Coherent and incoherent cross sections: limits and scaling

1. Premises and the two cross sections

A neutron of wave vector k scatters once from N fixed nuclei at positions r_j. The interaction is the Fermi pseudopotential (2πħ²/m) Σ_j b_j δ(r − r_j), taken in the first Born approximation. The bound scattering lengths b_j are real and independent of energy, and a positive b is repulsive. With Q the wave-vector transfer, the elastic differential cross section is

dσ/dΩ = Σ_ij ⟨b_i b_j⟩ exp[iQ·(r_i − r_j)].

The brackets denote an average over the species on each site and over all spin states of an unpolarised neutron and unpolarised nuclei. Species and nuclear spins on different sites are independent, and every site has the same distribution. For i ≠ j the average then factorises into ⟨b⟩², while for i = j it is ⟨b²⟩. Both cases are contained in

⟨b_i b_j⟩ = ⟨b⟩² + δ_ij (⟨b²⟩ − ⟨b⟩²).

Define S(Q) = |Σ_j exp(iQ·r_j)|²/N and the variance v = ⟨b²⟩ − ⟨b⟩². Then

(1/N) dσ/dΩ = ⟨b⟩² S(Q) + v,
σ_coh = 4π⟨b⟩², σ_inc = 4πv.

The first term carries the interference between sites. The second is isotropic.

For one isotope of spin I, the scattering length is an operator in the joint spin space, b = A + B σ·I, with σ the Pauli vector of the neutron. The total spin J = I + 1/2 gives σ·I = I, and J = I − 1/2 gives σ·I = −(I + 1). Calling the two scattering lengths b₊ and b₋,

B = (b₊ − b₋)/(2I + 1),
A = [(I + 1)b₊ + I b₋]/(2I + 1).

The weights in A are the fractions of the 2(2I + 1) joint states that belong to each J. The trace of σ·I vanishes, so ⟨b⟩ = A, and for i ≠ j the trace over either nuclear spin removes the B terms. The Pauli algebra gives (σ·I)² = I(I + 1) − σ·I, whose average is I(I + 1). Hence

v = I(I + 1)(b₊ − b₋)²/(2I + 1)².

2. Dimensional analysis

The data of a single isotope are two lengths and a pure number. With ρ = b₋/b₊, each cross section is therefore b₊² times a function of ρ and I. Multiplying both lengths by a factor λ multiplies both cross sections by λ² and leaves their ratio unchanged:

R ≡ σ_coh/σ_inc = (I + 1 + Iρ)² / [I(I + 1)(1 − ρ)²].

The number of sites N enters through S(Q), and so adds a third dimensionless parameter when a particular direction is observed.

3. Regimes of the length ratio

Nearly equal lengths. Put ρ = 1 − ε with |ε| small. The numerator of R is (2I + 1 − Iε)², so

R = (2I + 1)²/[I(I + 1)ε²] × [1 − 2Iε/(2I + 1) + O(ε²)].

The incoherent part vanishes as the square of the splitting.

Small b₋. Expansion about ρ = 0 gives

R = [(I + 1)/I] × [1 + 2(2I + 1)ρ/(I + 1) + O(ρ²)].

Large |b₋|. Expansion in 1/ρ gives

R = [I/(I + 1)] × [1 + 2(2I + 1)/(Iρ) + O(1/ρ²)].

Near the coherent null. The mean length vanishes at ρ₀ = −(I + 1)/I. With ρ = ρ₀ + δ the numerator is I²δ², and 1 − ρ = (2I + 1)/I − δ. Therefore

R = I³δ²/[(I + 1)(2I + 1)²] × [1 + 2Iδ/(2I + 1) + O(δ²)].

This is the regime of an almost purely incoherent standard: the coherent contamination is quadratic in the distance from the null.

Crossovers. Setting R = 1 gives a quadratic equation in ρ with roots

ρ_a = −√[(I + 1)/I] (√(I + 1) − √I)²,
ρ_b = √[(I + 1)/I] (√(I + 1) + √I)².

The difference between numerator and denominator of R has the leading term −Iρ². Coherent scattering therefore dominates for ρ_a < ρ < ρ_b, and incoherent scattering dominates outside this interval. The product of the roots is ρ₀.

The coherent cross section is compared with the incoherent one as ρ varies, both in units of 4πb₊² and for an assumed spin I = 3.5. The curves cross at ρ_a = −0.0711; to the left of this point the incoherent part is larger, and the coherent part touches zero at ρ₀ = −1.29. To the right the coherent part is larger up to the edge of the plot, and the incoherent part vanishes at ρ = 1.

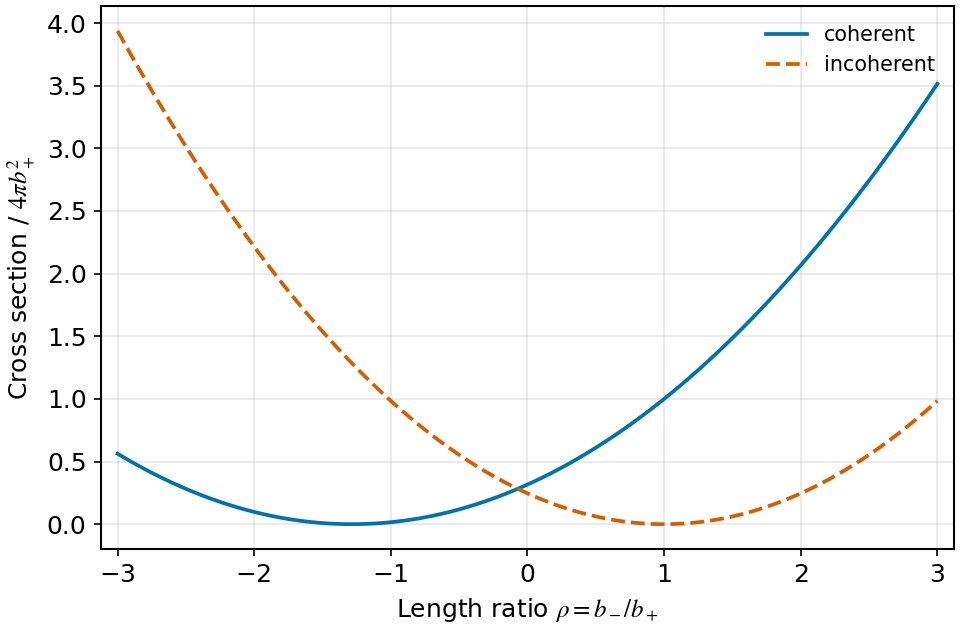

4. Regimes of the nuclear spin

Write v = g(I)(b₊ − b₋)², where

g(I) = I(I + 1)/(2I + 1)² = (1/4)[1 − 1/(2I + 1)²].

At I = 0 there is one scattering length and no spin incoherence. The smallest non-zero spin, I = 1/2, gives g = 3/16. For large I,

g = 1/4 − 1/(16I²) + O(1/I³).

At fixed splitting, the spin factor thus saturates. The null moves as ρ₀ = −1 − 1/I, so equal and opposite lengths do not cancel at finite I. For b₋ = −b₊ the residual ratio is

R = 1/[4I(I + 1)] = (1/4I²)[1 − 1/I + O(1/I²)].

The crossovers move to ρ_a = −(1/4I)[1 + O(1/I²)] and ρ_b = 4I + 4 + O(1/I).

5. Numbers for a model incoherent standard

Consider a monoisotopic model of a body-centred cubic metal such as vanadium. Its spin I = 3.5 and its lengths b₊ = 5 fm and b₋ = −7 fm are assumed, so all results below belong to the model. They give:

Mean length A: −0.250 fm
σ_coh: 0.785 fm²
σ_inc: 445 fm²
Ratio R: 0.00176
Length ratio ρ: −1.40
Coherent null ρ₀: −1.29
Crossovers ρ_a and ρ_b: −0.0711 and 18.1

The model lies on the incoherent side of ρ_a. The leading term of the null expansion gives R = 0.00194, and the first correction changes this to 0.00175. The spin factor g is 0.984 of its large-spin limit.

6. Regimes of the crystal size

A small R does not by itself make the scattering isotropic, because S(Q) depends on N. Take a block with n primitive cells along each of three primitive vectors and one nucleus per cell, so that N = n³. At a reciprocal-lattice vector all phases agree and S = N. The peak ratio of coherent to incoherent intensity is therefore NR, with a crossover at

N_c = 1/R = σ_inc/σ_coh, or n_c = R^(−1/3).

For the model, N_c = 567 and n_c = 8.28. Equivalently, incoherent scattering exceeds the coherent peak when |A| < √(v/N). The allowed mean length shrinks as N^(−1/2).

The average of S over a reciprocal cell is 1, since the terms with i ≠ j average to zero. The cell-averaged ratio therefore remains R for every N. A larger crystal concentrates the coherent intensity without changing this average.

To find the width of the coherent region, move away from the peak along one reciprocal direction. Let x be the added phase per cell along the corresponding primitive vector, with the other two phases held at the peak. The geometric sum gives

S = N F(x), F(x) = sin²(nx/2)/[n² sin²(x/2)].

For small nx, F = 1 − (n² − 1)x²/12 + O(n⁴x⁴). Just above the crossover, where NR − 1 is small and positive, the two intensities are equal at

x_c ≈ √[12(1 − 1/(NR))/(n² − 1)].

For a block with n = 9, NR = 1.29. The leading formula gives x_c = 0.183 rad, and the numerical solution of NRF(x) = 1 gives 0.192 rad.

For larger blocks, use the bound sin²(nx/2) ≤ 1. It gives NRF(x) ≤ nR/sin²(x/2). If nR < 1, incoherent scattering is stronger throughout x_e < x < 2π − x_e, where

x_e = 2 arcsin √(nR).

For n = 20 the model has NR = 14.1 and x_e = 0.378 rad. Equality within the central maximum occurs at 0.244 rad, inside the bound. When n reaches 1/R, the bound no longer excludes coherent dominance anywhere along this line. The block thus has two size scales: n = R^(−1/3) for the peak and n = 1/R for the envelope between peaks.

7. Regimes of the species concentration

Let a fraction c of the sites carry a spinless second species of scattering length b₂, placed at random. The host keeps its mean A and spin variance v. With D = b₂ − A, the mean and the total variance are

⟨b⟩ = A + cD,
V(c) = (1 − c)v + c(1 − c)D² = (1 − c)(v + cD²).

The first term of V is the host's spin disorder, and the second is species disorder. Near the two ends of the composition range,

V = v + c(D² − v) − c²D² for small c,
V = (1 − c)(v + D²) − (1 − c)²D² for small 1 − c.

These polynomials are exact; the last term in each is the correction to the linear law. Species disorder equals the host's spin disorder at c_x = v/D², provided that v < D².

If A and b₂ have opposite signs, the mean vanishes at

c* = −A/D = |A|/(|A| + |b₂|).

Since ⟨b⟩ = D(c − c*), σ_coh = 4πD²(c − c*)². For |A| ≪ |b₂| the null needs c* = |A/b₂|[1 − |A/b₂| + …]. At the null the species variance is

c*(1 − c*)D² = −A b₂ = |A b₂|.

Cancelling the coherent term, which is quadratic in A, therefore introduces a species variance linear in |A|. It also dilutes the host's spin variance. The net change is

V(c*) − v = |A b₂| − c*v.

For an assumed b₂ = 6 fm, the model gives c* = 0.0400 and c_x = 0.907. At c*, σ_inc is 446 fm², a relative change of 0.00233 from the undiluted host. Two opposing contributions nearly cancel: species disorder adds 18.8 fm², while dilution removes 17.8 fm².

For D² > v, the derivative of V vanishes at c_m = (D² − v)/(2D²), where the incoherent cross section is largest. The model value is c_m = 0.0464. For D² ≤ v, V decreases throughout 0 < c ≤ 1.

At c = c* the mean length is zero, so the coherent term vanishes for every S(Q). Under the stated premises, the scattering from the mixed crystal is then isotropic for every N.